Parity of four-spinors and the opposite intrinsic parity of electron and positron

1. Premises and conventions

Space inversion replaces every position vector r by −r and leaves the time unchanged. A function with f(−r) = +f(r) is called even, one with f(−r) = −f(r) is called odd, and the sign is its orbital parity. The wave function of a relativistic electron is a column of four functions, a four-spinor. A rule for inverting it must therefore say what happens to the four components as well as to the argument.

We use SI units. The vector r has components x, y, z, length R and direction n = r/R. An electron of mass m and charge −e obeys the Dirac equation

iħ ∂ψ/∂t = Hψ,  H = c α·p + βmc² + V(r).  (1)

Here p = −iħ∇, and V is a real, static potential energy that multiplies all four components alike. The energy E includes the rest energy mc².

We write a matrix of 2×2 blocks row by row as [A, B; C, D], and a column of two two-component spinors as (φ; χ). In the Dirac representation, with a = x, y, z,

β = [1, 0; 0, −1],  α_a = [0, σ_a; σ_a, 0].  (2)

The Pauli matrices σ_a square to 1, anticommute with one another, and obey σ_xσ_y = iσ_z and its cyclic permutations. The covariant matrices are γ⁰ = β and γᵃ = βα_a.

For a stationary state ψ = (φ; χ), equation (1) splits into two:

(E − V − mc²) φ = c σ·p χ,
(E − V + mc²) χ = c σ·p φ.  (3)

In the nonrelativistic limit, where E − V is replaced by mc² in the second line, χ = σ·p φ/(2mc). The lower spinor is then smaller than the upper one by the ratio of the momentum to 2mc. This gives the names: φ is the large component and χ the small component.

2. The parity operator

We seek an operator of the form

(Pψ)(r) = S ψ(−r),  (4)

where S is a constant 4×4 matrix, taken to be unitary so that total probability is preserved. The defining requirement is that P leave the free Hamiltonian, the one with V = 0, unchanged.

Reversing the argument reverses every derivative, so PpP⁻¹ = −p. It also turns V(r) into V(−r). Hence

PHP⁻¹ = −c (SαS⁻¹)·p + SβS⁻¹ mc² + V(−r).  (5)

The choice S = 1 fails, because it reverses the kinetic term. To recover the free Hamiltonian for every momentum we need

Sα_aS⁻¹ = −α_a,  SβS⁻¹ = β.  (6)

Equivalently, S keeps γ⁰ and reverses the three γᵃ, just as inversion keeps the time component of a four-vector and reverses its space components.

These conditions fix S in three steps. First, a matrix that commutes with β has no off-diagonal blocks, so S = [A, 0; 0, B]. Second, anticommutation with α_a gives Aσ_a + σ_aB = 0, that is, B = −σ_aAσ_a for each of the three values of a. Third, expand A as a multiple of the unit matrix plus a combination of the three Pauli matrices. Forming σ_aAσ_a keeps the unit term and the σ_a term and reverses the other two. All three choices of a must give the same B, so the three Pauli terms vanish. Thus A = η and B = −η for some number η, and unitarity requires |η| = 1. The result is

(Pψ)(r) = η γ⁰ ψ(−r).  (7)

Inserting this into (5) shows that PHP⁻¹ is H with V(r) replaced by V(−r). Since HP − PH = (H − PHP⁻¹)P, the commutator is

[H, P] = (V(r) − V(−r)) P.  (8)

Parity is therefore conserved when V is even, and the stationary states can then be chosen as eigenstates of P. An odd term in V breaks the symmetry. A uniform electric field ℰ along z, for example, adds eℰz to V and gives [H, P] = 2eℰzP.

Applying (7) twice gives P² = η², so the eigenvalues of P are ηΠ with Π = ±1. We call Π the parity of the state. The phase η cancels in PHP⁻¹ and is a convention. We set η = 1, except in Section 5, where it is kept free.

3. The two components have opposite orbital parity

Write out the eigenvalue equation Pψ = Πψ with the block form of γ⁰. The upper block carries a plus sign and the lower block a minus sign:

φ(−r) = Π φ(r),  χ(−r) = −Π χ(r).  (9)

The large component has the orbital parity Π of the state, and the small component has the opposite one. The second line of (3) agrees with this. For even V the factor E − V + mc² is even, while σ·p contains one derivative and turns an even function into an odd one and vice versa.

A four-spinor of definite parity thus contains both even and odd functions. The minus sign in γ⁰ compensates for the difference, so that all four components return with the same factor Π. Equation (9) holds for any even potential, whether or not it is spherically symmetric.

4. Central potentials: l and l′ differ by one

Now let V depend on R alone. Rotational symmetry makes H commute with the total angular momentum J, which acts on each of φ and χ as L + ħσ/2, with L = r × p. Inversion reverses both r and p and so leaves L unchanged, and β commutes with the spin part. Hence P commutes with J, and we can choose states with definite energy, parity, total angular momentum j and projection μ.

Both φ and χ then carry the same j and μ. Coupling an orbital angular momentum l to spin 1/2 gives j = l ± 1/2, so for a given j there are two orbital values, j − 1/2 and j + 1/2. Each supplies one normalized angular two-spinor, built from spherical harmonics of that order. A spherical harmonic of order l has orbital parity (−1)^l, so the two angular spinors have opposite orbital parities.

By (9), φ has a definite orbital parity and cannot mix the two. It takes one value, called l, and χ must take the other, called l′. Therefore

l + l′ = 2j,  |l − l′| = 1,  Π = (−1)^l.  (10)

The parity of the state is that of its large component. A state with both components present is no eigenstate of L², and the letter s, p or d in its name refers to l.

To obtain the radial equations, label the angular spinors Ω_κ, with μ understood. Set κ = −(l + 1) for j = l + 1/2 and κ = l for j = l − 1/2. The two spinors of the same j then have opposite κ, and (10) gives these assignments:

| State | κ | j | l | l′ | Π |
|---|---|---|---|---|---|
| s1/2 | −1 | 1/2 | 0 | 1 | +1 |
| p1/2 | +1 | 1/2 | 1 | 0 | −1 |
| p3/2 | −2 | 3/2 | 1 | 2 | −1 |
| d3/2 | +2 | 3/2 | 2 | 1 | +1 |

Squaring J gives ħ σ·L = J² − L² − 3ħ²/4, and with it σ·L Ω_κ = −ħ(1 + κ)Ω_κ. The operator σ·n commutes with J, is odd, and squares to 1. It therefore exchanges the two angular spinors up to a phase, which we fix by

σ·n Ω_κ = −Ω_−κ.  (11)

The Pauli algebra gives (σ·n)(σ·p) = −iħ ∂/∂R + i σ·L/R. Multiplying from the left by σ·n and using (11), we find for any radial function G, with a prime on a function denoting its derivative,

σ·p (G/R) Ω_κ = (iħ/R)(G′ + κG/R) Ω_−κ.  (12)

Write the state as

ψ = (1/R) (G Ω_κ; iF Ω_−κ),  ∫(G² + F²) dR = 1,  (13)

with real G and F. All radial integrals run from 0 to ∞. Inserting (13) into (3) and using (12) once for κ and once for −κ removes the angular factors:

ħc (G′ + κG/R) = (E − V + mc²) F,
ħc (F′ − κF/R) = −(E − V − mc²) G.  (14)

5. Opposite intrinsic parity

Set V = 0, let p now denote a momentum value, and put E_p = √(m²c⁴ + c²p²). For a fixed unit two-spinor ξ, equation (3) has the plane-wave solutions u(p) exp(ip·r/ħ), of energy +E_p, and v(p) exp(−ip·r/ħ), of energy −E_p, where

u(p) = K (ξ; c σ·p ξ/(E_p + mc²)),
v(p) = K (c σ·p ξ/(E_p + mc²); ξ).  (15)

Substitution confirms both, because (σ·p)² = p². The factor K normalizes the waves in a periodic box and is the same for p and −p.

At rest, u = K(ξ; 0) lies in the upper block and v = K(0; ξ) in the lower block. Hence

γ⁰u(0) = +u(0),  γ⁰v(0) = −v(0).  (16)

These waves are constant in space, so the signs owe nothing to orbital motion. They are intrinsic. For a moving particle, reversing p reverses the block that contains σ·p, and γ⁰ reverses the lower block. The two sign changes cancel in u and combine to an overall minus sign in v:

γ⁰u(−p) = u(p),  γ⁰v(−p) = −v(p).  (17)

To turn this into a statement about positrons we add one premise: the free Dirac field is quantized as

Ψ(r) = Σ [b(p) u(p) exp(ip·r/ħ) + d†(p) v(p) exp(−ip·r/ħ)].  (18)

The operator b removes an electron and d† creates a positron. The sum runs over momenta and over two orthogonal choices of ξ. We suppress the spin label, which (17) leaves unchanged. Inversion is represented by a unitary operator U that leaves the vacuum unchanged and acts on the field according to (7):

U⁻¹Ψ(r)U = η γ⁰ Ψ(−r).  (19)

On the right side, insert (18), rename p as −p and use (17). The original modes reappear, with b(p) replaced by ηb(−p) and d†(p) by −ηd†(−p). The modes are orthonormal, so their coefficients on the two sides must agree:

U⁻¹b(p)U = η b(−p),  U⁻¹d†(p)U = −η d†(−p).

Take the adjoint of the first relation. Then move U to the other side in both, using 1/η = η*:

U b†(p) U⁻¹ = η b†(−p),  U d†(p) U⁻¹ = −η* d†(−p).  (20)

An electron at rest has intrinsic parity η, and a positron at rest has −η*. Their product is

η × (−η*) = −1,  (21)

whatever phase is chosen. With η = 1 the electron has intrinsic parity +1 and the positron −1.

For a pair with zero total momentum, Σ Φ(p) b†(p) d†(−p) acting on the vacuum, equation (20) replaces the amplitude Φ(p) by −Φ(−p). If the relative motion has orbital angular momentum Λ, then Φ(−p) = (−1)^Λ Φ(p), and the pair has parity (−1)^(Λ+1). An electron and a positron in a relative s wave thus form an odd state.

6. The selection rule for one-photon emission

Return to bound states in a central potential. A transverse vector potential 𝒜 enters (1) through p → p + e𝒜 and adds the term ec α·𝒜. We treat this term in first order by Fermi's golden rule.

In a box of volume W, a photon mode of angular frequency ω has the amplitude √(ħ/(2ε₀ωW)). The number of modes per unit energy and solid angle, for one polarization, is Wω²/(8π³ħc³). Multiplying 2π/ħ by the squared coupling and by this density gives the rate from state 2 to state 1:

rate per unit solid angle = (α_f ω/(2π)) |M|²,
M = ⟨1| α·ê exp(−ik·r) |2⟩.  (22)

Here α_f = e²/(4πε₀ħc) is the fine-structure constant and ê is a real unit polarization vector perpendicular to the wave vector k. The photon energy is ħω = E₂ − E₁, and the length of the wave vector, also written k, is ω/c.

Suppose an operator O obeys POP⁻¹ = ϑO with ϑ = ±1. Inserting P⁻¹P on both sides of O in the matrix element gives

⟨1|O|2⟩ = ϑ Π₁Π₂ ⟨1|O|2⟩,  (23)

so the element vanishes unless Π₁Π₂ = ϑ. Split the exponential in (22) into a cosine and a sine. By (6), α changes sign under P. The operator α·ê cos(k·r) therefore has ϑ = −1 and connects states of opposite parity. The operator α·ê sin(k·r) has ϑ = +1 and connects states of equal parity. No expansion in k has been made.

A transverse wave decomposes into multipoles of angular momentum λ = 1, 2, and so on. A multipole is called electric (Eλ) if ϑ = (−1)^λ and magnetic (Mλ) if ϑ = (−1)^(λ+1). The triangle rule for angular momenta requires |j₁ − j₂| ≤ λ ≤ j₁ + j₂, which for two states with j = 1/2 leaves λ = 1. By (10), a transition p1/2 → s1/2 is then pure electric dipole, E1, and a transition s1/2 → s1/2 is pure magnetic dipole, M1.

7. The two dipole rates

For j = 1/2 the angular spinors are Ω_−1 = ξ/√(4π) and, by (11), Ω_+1 = −σ·n ξ/√(4π). Take k along z and ê along x. Because α_x is off-diagonal, it couples the large component of each state to the small component of the other:

M = ∫ exp(−ikz) (φ₁†σ_xχ₂ + χ₁†σ_xφ₂) d³r.  (24)

Let state 1 be s1/2. Inserting (13) gives M = ξ₁† (∫ av[T exp(−ikz)] dR) ξ₂, where av is the average over the directions n. The 2×2 matrix T depends on the kind of initial state:

s1/2:  T = −iG₁F₂ σ_x(σ·n) + iF₁G₂ (σ·n)σ_x,
p1/2:  T = iG₁F₂ σ_x − iF₁G₂ (σ·n)σ_x(σ·n).  (25)

The first matrix is odd in n and picks out the sine part of the wave. The second is even and picks out the cosine part, as (23) requires.

The averages follow from the expansion of a plane wave in Legendre polynomials. With j₀, j₁, j₂ now denoting spherical Bessel functions of argument kR,

av[exp(−ikz)] = j₀,
av[n_z exp(−ikz)] = −i j₁,
av[n_x² exp(−ikz)] = (j₀ + j₂)/3.  (26)

The averages containing n_x, n_y, n_xn_y or n_xn_z vanish on integration around the z axis.

For the s1/2 initial state, use σ_zσ_x = −σ_xσ_z = iσ_y. This gives M = i I_M ξ₁†σ_yξ₂, with

I_M = ∫ (G₁F₂ + F₁G₂) j₁ dR.  (27)

For the p1/2 initial state, use (σ·n)σ_x(σ·n) = 2n_x σ·n − σ_x, whose weighted average is σ_x(2j₂ − j₀)/3. This gives M = i I_E ξ₁†σ_xξ₂, with

I_E = ∫ [G₁F₂ j₀ + F₁G₂ (j₀ − 2j₂)/3] dR.  (28)

Summing |M|² over the final spin and averaging over the initial spin leaves I_M² or I_E², since each Pauli matrix squares to 1. By rotational symmetry this result is the same for every direction and polarization. Multiplying (22) by 4π for the directions and by 2 for the polarizations gives the one-photon rates

Γ(E1) = 4α_f ω I_E²,  Γ(M1) = 4α_f ω I_M².  (29)

The M1 integral vanishes in the nonrelativistic, long-wavelength limit. There (14) gives F = (ħ/(2mc))(G′ − G/R) for both s states, and j₁ becomes kR/3. An integration by parts turns (27) into −(ħk/(2mc)) ∫G₁G₂ dR, which is zero because Schrödinger states of different energy are orthogonal. To obtain the M1 rate we therefore evaluate (27) with the Dirac functions and the full Bessel function.

8. Numerical illustration: K-shell lines of hydrogen-like lead

A K-shell line is a transition that ends in the 1s1/2 state. We model hydrogen-like lead as one electron bound to a fixed point charge Ze, with Z = 82, and all numbers below belong to this model. The potential V = −ζħc/R, with ζ = Zα_f = 0.5984, is central and hence even.

Measure the radius by ρ = R/R₀, with R₀ = ħ/(ζmc) = 0.645 pm, and the energy by Ē = E/mc², with mc² = 511.0 keV. Equations (14) become

ζ (dG/dρ + κG/ρ) = (Ē + 1 + ζ²/ρ) F,
ζ (dF/dρ − κF/ρ) = −(Ē − 1 + ζ²/ρ) G.  (30)

For the ground state, with κ = −1, try G proportional to ρ^s exp(−ρ) and F a constant multiple of G. Matching the constant terms and the 1/ρ terms in both equations gives, for ζ < 1,

s = √(1 − ζ²),  Ē₁ = s,
G₁ = C₁ ρ^s exp(−ρ),  F₁ = −ζG₁/(1 + s).  (31)

For 2s1/2 (κ = −1) and 2p1/2 (κ = +1), define N = √(2(1 + s)) and w = N − κ − 2ρ/(N(N + κ)). Substitution into (30), with powers of ρ compared term by term, confirms the solutions

Ē₂ = N/2,
G₂ = C₂ ρ^s exp(−ρ/N) (w − 1),
F₂ = −C₂ [2ζ/(N(N + 2))] ρ^s exp(−ρ/N) (w + 1).  (32)

The constants C₁ and C₂ are fixed for each state by the normalization in (13).

For lead, Ē₁ = 0.8012 and Ē₂ = 0.9490. By (31), the small component of the ground state carries the fraction (1 − s)/2 = 0.0994 of the probability. This part has l′ = 1 and is odd. Reversing the argument without applying γ⁰ would give the expectation value (1 + s)/2 − (1 − s)/2 = 0.801, so the ground state is no eigenstate of that operation. With γ⁰ included, its parity is +1.

The energy Ē₂ is the same for both signs of κ, so the two lines have the same photon energy, ħω = (Ē₂ − Ē₁)mc² = 75.5 keV. The Bessel functions have the argument kR = qρ, with q = (Ē₂ − Ē₁)/ζ = 0.247. The common prefactor in (29) is 4α_f ω = 3.35 × 10¹⁸ s⁻¹. Numerical integration of (27) and (28) gives:

| Line | Initial l, l′ | Parity | Type | Magnitude of integral | Rate (s⁻¹) |
|---|---|---|---|---|---|
| 2p1/2 → 1s1/2 | 1, 0 | −1 → +1 | E1 | 0.0939 | 2.95 × 10¹⁶ |
| 2s1/2 → 1s1/2 | 0, 1 | +1 → +1 | M1 | 0.00400 | 5.35 × 10¹³ |

The two initial states have the same energy and the same j, and both contain the orbital values 0 and 1. They differ in which value belongs to the large component, and by (10) this decides their parity. The odd state emits an E1 photon and the even state an M1 photon, with the rate ratio Γ(E1)/Γ(M1) = 553.

Why is the M1 line so much weaker at the same photon energy? The plot shows the integrands of I_E in (28) and I_M in (27) per unit ρ for Z = 82, with normalized states whose overall signs are arbitrary. The E1 integrand is dominated by one lobe and has a net area of magnitude 0.0939, whereas the M1 integrand, which parity restricts to the small factor j₁(qρ), has two lower lobes of opposite sign that largely cancel and leave only 0.00400.

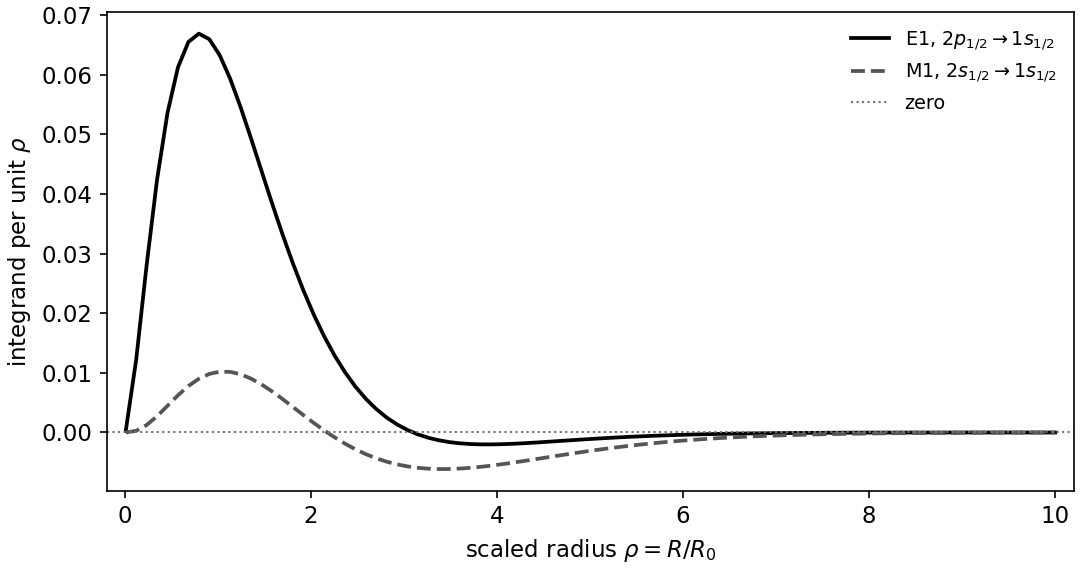

